Appendix: Thermopower near a mobility edge

1. Statement and conventions

Electrons of charge −e (e > 0) move in a static disordered potential. States below the mobility edge E_c carry no current, and above it the conductivity at energy E is

σ(E) = A (E − E_c)^s, with s > 0 and A > 0. (1)

The electrochemical potential is μ, the temperature is T, k is Boltzmann's constant, and η = (μ − E_c)/kT. The Fermi function is f(E) = 1/(exp[(E − μ)/kT] + 1). Fermi integrals are normalised:

F_p(η) = [1/Γ(p+1)] ∫₀^∞ x^p dx/(exp(x − η) + 1), p > −1. (2)

A voltmeter reads V = −μ/e. The thermopower is S = −ΔV/ΔT = (1/e) Δμ/ΔT at zero current, to first order in ΔT. With these conventions

S = −(k/e) [(s+1) F_s(η)/F_(s−1)(η) − η]. (3)

The prefactor A has cancelled. Three cases follow:

Metal, η → +∞: |S| → π²k²T s/[3e(μ − E_c)]. (4)
Insulator, η → −∞: |S| → (k/e)[(E_c − μ)/kT + s + 1]. (5)
Chemical potential at the edge, η = 0 and s = 1: |S| = (k/e) π²/(6 ln 2). (6)

If μ tends to a Fermi energy E_F > E_c as T → 0, then μ may be replaced by E_F in the leading term (4).

2. First derivation: Peltier heat at uniform temperature

Let the temperature be uniform and let a small electrochemical field 𝓔 = ∇μ/e drive the current. The Kubo–Greenwood formula gives the charge current density

j = 𝓔 ∫ σ(E) (−∂f/∂E) dE. (7)

For independent electrons scattered elastically, the Chester–Thellung result gives the heat current density with the same σ(E). Each electron carries heat E − μ and charge −e, so

q = −(𝓔/e) ∫ σ(E) (E − μ) (−∂f/∂E) dE. (8)

The Peltier coefficient is Π = q/j, and the Kelvin relation Π = TS then yields

S = −(1/eT) ∫ σ(E)(E − μ)(−∂f/∂E) dE / ∫ σ(E)(−∂f/∂E) dE. (9)

Put x = (E − E_c)/kT and define

M_p = ∫₀^∞ x^p (−df/dx) dx, f = 1/(exp(x − η) + 1). (10)

Since E − μ = kT(x − η), equation (9) becomes

S = −(k/e) [M_(s+1)/M_s − η]. (11)

For p > 0 the product x^p f vanishes at both limits. Integration by parts gives

M_p = p ∫₀^∞ x^(p−1) f dx = p Γ(p) F_(p−1)(η) = Γ(p+1) F_(p−1)(η). (12)

Hence M_(s+1)/M_s = Γ(s+2)F_s/[Γ(s+1)F_(s−1)] = (s+1)F_s/F_(s−1), which turns (11) into (3).

Metal. Set y = x − η. The weight −df/dy = 1/[4 cosh²(y/2)] is even in y and decays exponentially, so for η → +∞ the lower limit y = −η may be moved to −∞ with an exponentially small error. Its moments of order 0, 1 and 2 are 1, 0 and π²/3. Expanding

x^s = η^s [1 + s y/η + s(s−1)y²/(2η²) + …] (13)

gives ∫ x^s y (−df/dy) dy = η^s [π²s/(3η) + O(η⁻³)] and M_s = η^s [1 + O(η⁻²)]. Their ratio is π²s/(3η) to leading order. Multiplication by k/e gives (4).

Insulator. For x ≥ 0,

exp(η − x)/(1 + e^η)² ≤ −df/dx ≤ exp(η − x). (14)

The integral of x^p exp(−x) from 0 to ∞ is Γ(p+1). The ratio M_(s+1)/M_s therefore lies between (s+1)(1 + e^η)⁻² and (s+1)(1 + e^η)². Both bounds tend to s + 1 as η → −∞, and (11) gives (5).

Edge. For η = 0 and s = 1, equation (12) requires

M_1 = ∫₀^∞ dx/(e^x + 1) = ln 2,
M_2 = 2 ∫₀^∞ x dx/(e^x + 1) = 2(1 − 1/4 + 1/9 − …) = π²/6. (15)

The ratio M_2/M_1 is π²/(6 ln 2), which is (6).

3. Second derivation: zero current between two reservoirs

Now let a slab of area a and length ℓ join a hot reservoir (T + δT, μ + δμ) to a cold one (T, μ). Electrons cross at fixed energy, and the conductance at energy E is σ(E)a/ℓ. The number of electrons per unit time flowing from hot to cold is

Ṅ = [a/(e²ℓ)] ∫ σ(E) [f_hot(E) − f_cold(E)] dE. (16)

The difference of the Fermi functions is already of first order. Any first-order change of σ(E) caused by the voltage therefore contributes at second order, and σ(E) may be taken at equilibrium, with E_c fixed. Define

W(μ, T) = ∫ σ(E) f(E) dE. (17)

Zero current then means

(∂W/∂μ) δμ + (∂W/∂T) δT = 0, so S = −(1/e) (∂W/∂T)/(∂W/∂μ). (18)

The power law fixes the temperature derivative without a further integral. Let ε = μ − E_c. Rescaling the integration variable E − E_c shows that W(λε, λT) = λ^(s+1) W(ε, T) for every λ > 0. Euler's theorem for homogeneous functions gives

ε ∂W/∂μ + T ∂W/∂T = (s+1) W. (19)

Elimination of ∂W/∂T from (18) yields

S = −(1/eT) [(s+1) W/(∂W/∂μ) − ε]. (20)

From (2) and (17), W = A Γ(s+1)(kT)^(s+1) F_s(η). Because ∂f/∂η = −∂f/∂x, integration by parts gives dF_s/dη = F_(s−1), and so

∂W/∂μ = A Γ(s+1)(kT)^s F_(s−1)(η). (21)

Therefore W/(∂W/∂μ) = kT F_s/F_(s−1). Substitution in (20) gives (3).

Metal. Let J_p = Γ(p+1)F_p. Below x = η, write the Fermi function as 1 − 1/(exp(η − x) + 1). With t = |x − η|,

J_p = η^(p+1)/(p+1) + ∫₀^∞ (η+t)^p dt/(e^t+1) − ∫₀^η (η−t)^p dt/(e^t+1). (22)

For large η the difference of the two powers is 2pη^(p−1)t plus terms smaller by η⁻². The integral of t/(e^t+1) is π²/12, hence

J_p = η^(p+1)/(p+1) + (π²/6) p η^(p−1) + … (23)

Since (s+1)F_s/F_(s−1) = (s+1)J_s/[sJ_(s−1)], insertion of (23) gives

[η^(s+1) + (π²/6)s(s+1)η^(s−1)]/[η^s + (π²/6)s(s−1)η^(s−2)] = η + π²s/(3η) + … (24)

The term η cancels in (3), and (4) remains.

Insulator. For η < 0 the Fermi function can be expanded in powers of exp(η − x). Integration term by term gives

F_p(η) = e^η − e^(2η)/2^(p+1) + e^(3η)/3^(p+1) − … (25)

Consequently

(s+1)F_s/F_(s−1) = s + 1 + (s+1) 2^(−s−1) e^η + O(e^(2η)). (26)

The limit is (5), and the third term on the right is its first correction in units of k/e.

Edge. Series (25) converges at η = 0 for p = 0 and p = 1, and by continuity F_0(0) = ln 2 and F_1(0) = π²/12. Equation (3) with s = 1 gives (k/e)·2·(π²/12)/ln 2, which is (6).

4. A model amorphous semiconductor

Consider a model of an electron-conducting amorphous silicon film with E_c − μ = 0.3 eV at T = 300 K and an assumed exponent s = 1. The values below belong to this model. Here η = −11.60 and k/e = 0.08617 mV/K. Equation (3) gives

S = −1.172 mV/K.

In the limiting form (5), the distance to the edge contributes 1.000 mV/K to |S|, and the term s + 1 contributes 0.1723 mV/K. The second part corresponds to a mean energy (s+1)kT = 51.7 meV above E_c, weighted by the contribution to the current. The correction term in (26) is 4.6 × 10⁻⁶.

At the same temperature and exponent, the three positions of μ compare as follows:

μ − E_c (eV) | |S| from (3) (mV/K) | |S| from the special case (mV/K)
−0.30 | 1.172 | 1.172, from (5)
0 | 0.2045 | 0.2045, from (6)
0.30 | 0.02443 | 0.02443, from (4)

|S| is plotted against the distance |μ − E_c| for μ below and above the mobility edge, with T = 300 K and s = 1 held fixed. Away from the edge each full curve merges with its limiting form. Towards the edge both full curves approach the value at μ = E_c, whereas the metallic form (4) rises far above it.

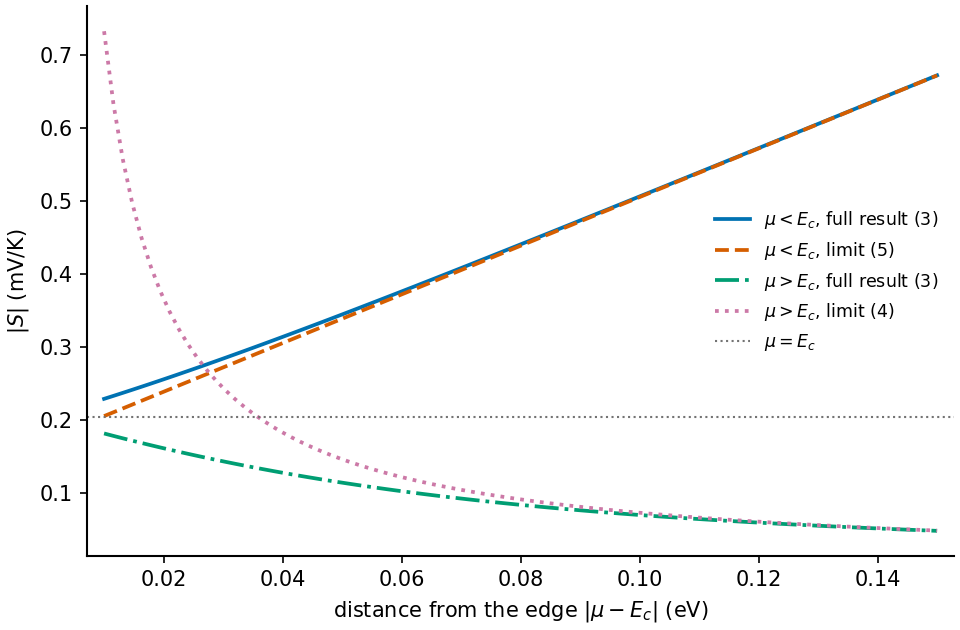

The insulating limit also permits a combination from which the position of μ drops out. The conductivity is σ = ∂W/∂μ, which by (21) and (25) tends to A Γ(s+1)(kT)^s e^η. Together with (5),

ln[σ/(A(kT)^s)] + e|S|/k → ln Γ(s+1) + s + 1. (27)

For the model exponent the right-hand side is 2.00. A shift of μ within the insulating limit thus changes ln σ and e|S|/k by equal and opposite amounts.

5. What each route assumes

Both routes assume independent electrons, elastic scattering, linear response and the power law (1) over all energies that contribute to the integrals. Both omit hopping below E_c, conduction by holes and drag by phonons.

The first route assumes in addition:
– the Kubo–Greenwood and Chester–Thellung expressions for the charge and heat currents;
– the Kelvin relation, which rests on Onsager reciprocity, here with time-reversal symmetry and no magnetic field.
It needs no temperature difference, because it computes the heat carried by an isothermal current.

The second route assumes in addition:
– reservoirs that fill the incoming states according to their own Fermi functions;
– transfer through the slab at fixed energy, with a conductance σ(E)a/ℓ at each energy.
It needs neither a heat current nor the Kelvin relation, because it counts electrons and sets their net flow to zero. Its step (19) uses the pure power law, whereas (9) holds for any σ(E) for which the integrals converge and the denominator is positive.